# Helfand–Tagami interface: profile and tension between long immiscible chains

Two molten polymers A and B meet at a flat interface. Their chains are infinitely long and have equal statistical segment length $a$ and equal segment density $\rho$. With $\phi(z)$ the volume fraction of A and $z$ the coordinate normal to the interface, the mean-field results derived below are

$$
\phi(z)=\frac12\left[1+\tanh\frac{2z}{w}\right],\qquad w=\frac{2a}{\sqrt{6\chi}},\qquad \gamma=k_BT\rho a\sqrt{\frac{\chi}{6}} .
$$

The derivation has three parts. The statistics of one chain in a field give the free-energy cost of a density gradient. This cost and the contact energy form a functional of $\phi$. Completing a square then minimises the functional and yields profile and tension together.

## 1. Premises and conventions

1. **Geometry.** The melt fills a box $-L<z<L$ with reflecting walls and lateral area $\mathcal A$. Mean densities depend on $z$ alone.
2. **Chains.** Every chain has $N$ segments. It is a continuous Gaussian thread $\mathbf r(s)$, $0<s<N$, with statistical weight
$$P_0\propto\exp\left[-\frac{3}{2a^2}\int_0^N\left|\frac{d\mathbf r}{ds}\right|^2ds\right].$$
In free space its mean-square end-to-end distance is $Na^2$.
3. **Incompressibility.** There are $\rho$ segments per volume everywhere, so $\phi_A+\phi_B=1$. We write $\phi$ for $\phi_A$.
4. **Contacts.** The interaction energy is $k_BT\chi\rho\int\phi_A\phi_B\,dV$ with $\chi>0$. Thus $\chi$ is dimensionless, refers to one segment of volume $1/\rho$, and is counted from the pure melts.
5. **Mean field.** Chains are statistically independent. Contact energy and incompressibility are expressed through mean densities, and the equilibrium profile minimises the resulting free energy.
6. **Limits.** First $N\to\infty$ at fixed $L$, with $\mathcal A$ large enough to hold many chains. Then $L\to\infty$.

The tension $\gamma$ is the free energy per area of the box with an interface, minus that of the same amounts of A and B as separate pure melts.

One contribution can be removed at once. A chain free to start anywhere in the box volume $V$ has a different translational entropy from one in a pure melt of volume $V_A$. For $n_A$ chains the two free energies differ in magnitude by $k_BTn_A\ln(V/V_A)$. Since $n_A=\rho V_A/N$, this difference per area vanishes as $N\to\infty$ at fixed $L$ and fixed composition. The same holds for B.

## 2. One chain in a field

Let a segment at $z$ have energy $k_BT\,U(z)$, with $U$ continuous. Define $q(z,s)$ as the average of $\exp(-\int_0^sU\,ds')$ over chain pieces of $s$ segments that have one end fixed at $z$. A piece without segments has $q(z,0)=1$.

Add a short piece of $\varepsilon$ segments. By premise 2 its displacement $\Delta$ along $z$ has the weight $\exp[-3\Delta^2/(2a^2\varepsilon)]$, hence

$$
\langle\Delta\rangle=0,\qquad \langle\Delta^2\rangle=\frac{a^2\varepsilon}{3}.
$$

Lateral displacements average out because $U$ depends on $z$ alone. Expanding to first order in $\varepsilon$,

$$
q(z,s+\varepsilon)=e^{-\varepsilon U(z)}\langle q(z-\Delta,s)\rangle
=q+\varepsilon\left[\frac{a^2}{6}\frac{\partial^2q}{\partial z^2}-Uq\right]+\dots
$$

The factor $1/6$ is the variance coefficient $1/3$ times the Taylor factor $1/2$. As $\varepsilon\to0$,

$$
\frac{\partial q}{\partial s}=\frac{a^2}{6}\frac{\partial^2q}{\partial z^2}-Uq,\qquad \frac{\partial q}{\partial z}=0\ \text{ at } z=\pm L .
$$

The average Boltzmann factor of the whole chain, relative to a free chain in the box, is

$$
Q=\frac1{2L}\int_{-L}^{L}q(z,N)\,dz .
$$

## 3. The limit of infinite chain length

Consider the eigenvalue problem

$$
-\frac{a^2}{6}\psi_k''+U\psi_k=E_k\psi_k,\qquad \int_{-L}^{L}\psi_k^2\,dz=1,\qquad \psi_k'(\pm L)=0 .
$$

By Sturm–Liouville theory on this finite interval, the eigenvalues are discrete, $E_0<E_1<\dots$, the eigenfunctions are complete, and $\psi_0$ can be chosen positive. With $c_k=\int\psi_k\,dz$, the initial value $q(z,0)=1$ gives

$$
q(z,s)=\sum_kc_k\psi_k(z)e^{-E_ks},\qquad Q=\frac1{2L}\sum_kc_k^2e^{-E_kN}.
$$

Because $\psi_0>0$, the coefficient $c_0$ is not zero. The lowest eigenvalue therefore dominates at large $N$:

$$
-\frac{\ln Q}{N}\to E_0 .
$$

The distribution of segments follows similarly. A chain whose segment $s$ lies at $z$ consists of two independent pieces with $s$ and $N-s$ segments. The probability density that a randomly chosen segment lies at $z$ is

$$
p(z)=\frac{1}{2LQN}\int_0^Nq(z,s)\,q(z,N-s)\,ds .
$$

In the product of the two sums, the term with $\psi_0$ twice is $c_0^2\psi_0^2e^{-E_0N}$, independent of $s$. Its integral grows as $N$ once the common factor $e^{-E_0N}$ is removed. Every other term then contains a decaying exponential, and its integral stays bounded. After division by $N$,

$$
p(z)\to\psi_0(z)^2 .
$$

## 4. The cost of a prescribed density

We now need the lowest conformational free energy of independent chains whose segment distribution is a prescribed $p(z)$. For a chain distribution $P$, the free energy relative to free chains is $k_BT\langle\ln(P/P_0)\rangle_P$.

Compare $P$ with the distribution in a field, $P_U=P_0\exp(-\int_0^NU\,ds)/Q$. Relative entropy is non-negative, so

$$
0\le\left\langle\ln\frac{P}{P_U}\right\rangle_P
=\left\langle\ln\frac P{P_0}\right\rangle_P+N\int Up\,dz+\ln Q .
$$

Equality holds for $P=P_U$. If $U$ is the field that produces $p$, the lowest cost is therefore $-\ln Q-N\int Up\,dz$ per chain, in units of $k_BT$. Per segment, in the limit of section 3, it becomes

$$
E_0-\int U\psi_0^2\,dz .
$$

Multiply the eigenvalue equation for $\psi_0$ by $\psi_0$ and integrate. Integration by parts has no wall term because $\psi_0'=0$ there:

$$
E_0=\frac{a^2}{6}\int(\psi_0')^2dz+\int U\psi_0^2\,dz .
$$

The field drops out of the cost per segment, which is $(a^2/6)\int(\psi_0')^2dz$.

A suitable field exists for every smooth positive $p$ with zero slope at the walls. Set $\psi=\sqrt p$ and $U=(a^2/6)\psi''/\psi$. Then $\psi$ solves the eigenvalue equation with eigenvalue zero. Being positive, it is the ground state, since the higher eigenfunctions are orthogonal to the positive ground state and must change sign.

For species A, let $M_A=\int\phi_A\,dz$. There are $\rho\mathcal AM_A$ segments, and $p=\phi_A/M_A$. The factor $M_A$ cancels, leaving

$$
\frac{F_{\text{conf},A}}{k_BT\rho\mathcal A}
=\frac{a^2}{6}\int\left(\frac{d\sqrt{\phi_A}}{dz}\right)^2dz
=\frac{a^2}{24}\int\frac{(\phi_A')^2}{\phi_A}\,dz .
$$

The last form uses $(\sqrt{\phi_A})'=\phi_A'/(2\sqrt{\phi_A})$. Species B has the same expression with $\phi_B$.

## 5. The interface functional

With $\phi_B=1-\phi$, the two gradient terms combine:

$$
\frac{(\phi')^2}{\phi}+\frac{(\phi')^2}{1-\phi}=\frac{(\phi')^2}{\phi(1-\phi)} .
$$

Adding the contact energy gives

$$
\frac{F}{k_BT\rho\mathcal A}=\int\left[\frac{a^2}{24}\frac{(\phi')^2}{\phi(1-\phi)}+\chi\phi(1-\phi)\right]dz .
$$

Now let $L\to\infty$, with pure B on the left and pure A on the right:

$$
\phi(-\infty)=0,\qquad\phi(+\infty)=1 .
$$

Both terms vanish in the pure melts. The integral therefore measures the excess free energy, and its minimum times $k_BT\rho$ is $\gamma$. A shift of the whole profile along $z$ leaves the integral unchanged. The amounts of A and B fix this shift and place no further condition on the shape.

## 6. Minimisation by completing the square

For $0<\phi<1$ the integrand can be written as

$$
\left[\frac{a\,\phi'}{\sqrt{24\,\phi(1-\phi)}}-\sqrt{\chi\phi(1-\phi)}\right]^2+a\sqrt{\frac{\chi}{6}}\;\phi' .
$$

To check this, expand the square. Its first and last terms restore the original integrand. The cross term is $-2a\sqrt{\chi/24}\,\phi'=-a\sqrt{\chi/6}\,\phi'$, which the added term cancels.

The added term is a total derivative. Its integral depends on the end values of $\phi$ alone:

$$
\frac{F}{k_BT\rho\mathcal A}=a\sqrt{\frac\chi6}\,\bigl[\phi(\infty)-\phi(-\infty)\bigr]+\int[\dots]^2dz\ \ge\ a\sqrt{\frac\chi6} .
$$

This lower bound applies to every admissible profile, including non-monotonic ones. It is reached when the square vanishes at every $z$:

$$
\phi'=\frac{2\sqrt{6\chi}}{a}\,\phi(1-\phi).
$$

## 7. The profile

Separate the variables and use $1/[\phi(1-\phi)]=1/\phi+1/(1-\phi)$:

$$
\ln\frac{\phi}{1-\phi}=\frac{2\sqrt{6\chi}}{a}\,(z-z_0).
$$

Choose the origin where $\phi=1/2$, so that $z_0=0$. Solving for $\phi$,

$$
\phi(z)=\frac{1}{1+\exp(-2\sqrt{6\chi}\,z/a)}
=\frac12\left[1+\tanh\frac{\sqrt{6\chi}\,z}{a}\right].
$$

The second form follows from $1/(1+e^{-2y})=(1+\tanh y)/2$. Writing the argument as $2z/w$ gives $w=2a/\sqrt{6\chi}$. The profile has the required end values and its slope vanishes at both ends, so it meets the wall condition as $L\to\infty$. It thus attains the lower bound.

The convention for $w$ has a geometric meaning. The product $\phi(1-\phi)$ is largest at $\phi=1/2$, where it equals $1/4$. The steepest slope is therefore

$$
\phi'(0)=\frac{\sqrt{6\chi}}{2a}=\frac1w .
$$

The tangent at the centre runs from $\phi=0$ to $\phi=1$ over the distance $w$. Another measure is the distance between $\phi=1/10$ and $\phi=9/10$. There $\ln[\phi/(1-\phi)]=4z/w$ equals $-\ln9$ and $+\ln9$, so the distance is $(w/2)\ln9$.

## 8. The tension and its two halves

The attained lower bound is the tension:

$$
\boxed{\gamma=k_BT\rho a\sqrt{\frac{\chi}{6}}}
$$

A direct integration confirms it. Changing the variable from $z$ to $\phi$,

$$
\int_{-\infty}^{\infty}\phi(1-\phi)\,dz=\int_0^1\frac{a}{2\sqrt{6\chi}}\,d\phi=\frac{a}{2\sqrt{6\chi}}=\frac w4 .
$$

The contact term thus contributes $\chi w/4=(a/2)\sqrt{\chi/6}$. Because the square in section 6 is zero, the gradient term equals the contact term at every $z$. Each supplies half of $\gamma$.

The balance becomes visible when the width is varied. Insert the trial profile $\phi=\frac12[1+\tanh(2z/W)]$ with an arbitrary width $W$. It satisfies $\phi'=(4/W)\phi(1-\phi)$, and the functional gives

$$
\frac{\gamma(W)}{k_BT\rho}=\frac{a^2}{6W}+\frac{\chi W}{4} .
$$

The first term is the conformational cost, which falls as the interface broadens. The second is the contact energy, which rises. Setting the derivative to zero gives $W^2=4a^2/(6\chi)=w^2$. In terms of the minimum,

$$
\gamma(W)=\frac{\gamma}{2}\left(\frac wW+\frac Ww\right).
$$

Doubling or halving the width raises the free energy by one quarter of $\gamma$.

The free energy per area of the trial profile, in units of the minimum $\gamma$, is plotted against $W/w$ together with its conformational and contact parts, at fixed $T$, $\rho$, $a$ and $\chi$. The two parts cross at $W=w$, where each equals one half and their sum is lowest. On this linear scale of widths, the total climbs steeply towards narrow interfaces and more gently towards broad ones.

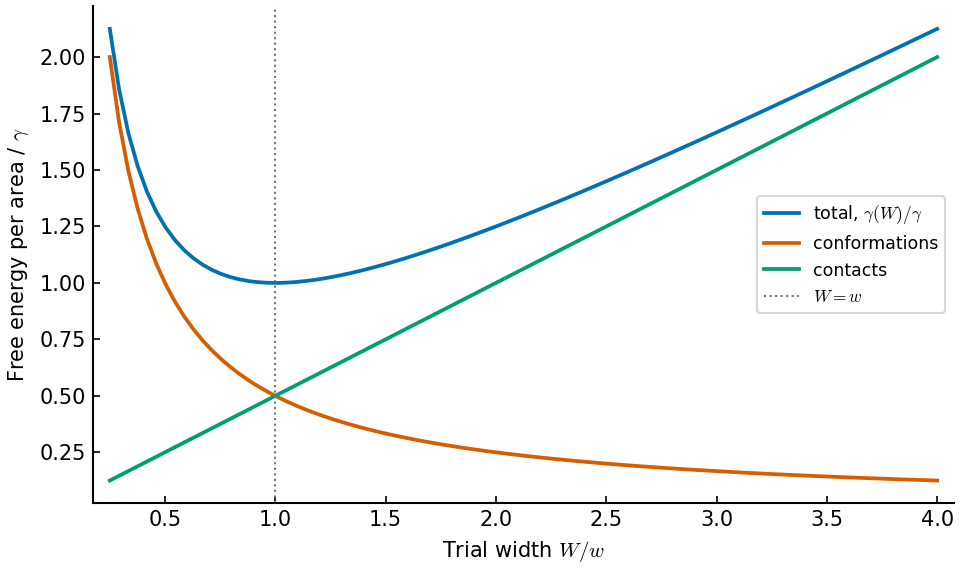

The final formulas also give $w\gamma=k_BT\rho a^2/3$. At fixed $T$, $\rho$ and $a$, a fourfold $\chi$ halves the width and doubles the tension.

## 9. Check of the self-consistent fields

The profile must agree with the fields that act on the chains. In units of $k_BT\rho\mathcal A$, the conformational functional of A is $(a^2/6)\int(\psi_A')^2dz$ with $\psi_A=\sqrt{\phi_A}$. Its functional derivative with respect to $\phi_A$ is $-(a^2/6)\psi_A''/\psi_A=-U_A$, with the constant in $U_A$ chosen so that $E_0=0$.

Let $\xi(z)$ be the Lagrange multiplier of $\phi_A+\phi_B=1$. Stationarity with respect to both densities requires

$$
U_A=\chi\phi_B+\xi,\qquad U_B=\chi\phi_A+\xi .
$$

For the profile found above, $\psi_A'/\psi_A=(2/w)(1-\phi)$. A second differentiation gives

$$
\frac{\psi_A''}{\psi_A}=\frac4{w^2}(1-\phi)^2-\frac8{w^2}\phi(1-\phi)=\frac{4}{w^2}(1-\phi)(1-3\phi).
$$

Since $(a^2/6)(4/w^2)=\chi$,

$$
U_A=\chi(1-\phi)(1-3\phi)=\chi\phi_B-3\chi\phi_A\phi_B .
$$

The reflection $z\to-z$ exchanges A and B, so $U_B=\chi\phi_A-3\chi\phi_A\phi_B$. Both equations hold with the same multiplier, $\xi=-3\chi\phi_A\phi_B$. The fields generate the densities, and the densities generate the fields.

## 10. Numerical illustration: a model PS/P2VP interface

Take a model pair of the polystyrene/poly(2-vinylpyridine) kind at 450 K. The assumed parameters are $\chi$ = 0.1, a common segment length $a$ = 0.7 nm and a common segment density $\rho$ = 6 nm⁻³. The chains are infinitely long, as in the derivation.

**Width.** With $\sqrt{6\chi}$ = 0.775, the formula $w=2a/\sqrt{6\chi}$ gives

$w$ = 1.81 nm.

This is 2.58 segment lengths. The distance between $\phi=1/10$ and $\phi=9/10$ is $(w/2)\ln9$ = 1.99 nm.

**Tension.** The thermal energy density is $k_BT\rho$ = 3.73 × 10⁷ J/m³. Multiplication by $a$ gives 26.1 mJ/m², and the remaining factor is $\sqrt{\chi/6}$ = 0.129. Hence

$\gamma$ = 3.37 mJ/m².

Contacts and chain conformations each contribute 1.68 mJ/m². These values belong to the model with the assumed parameters.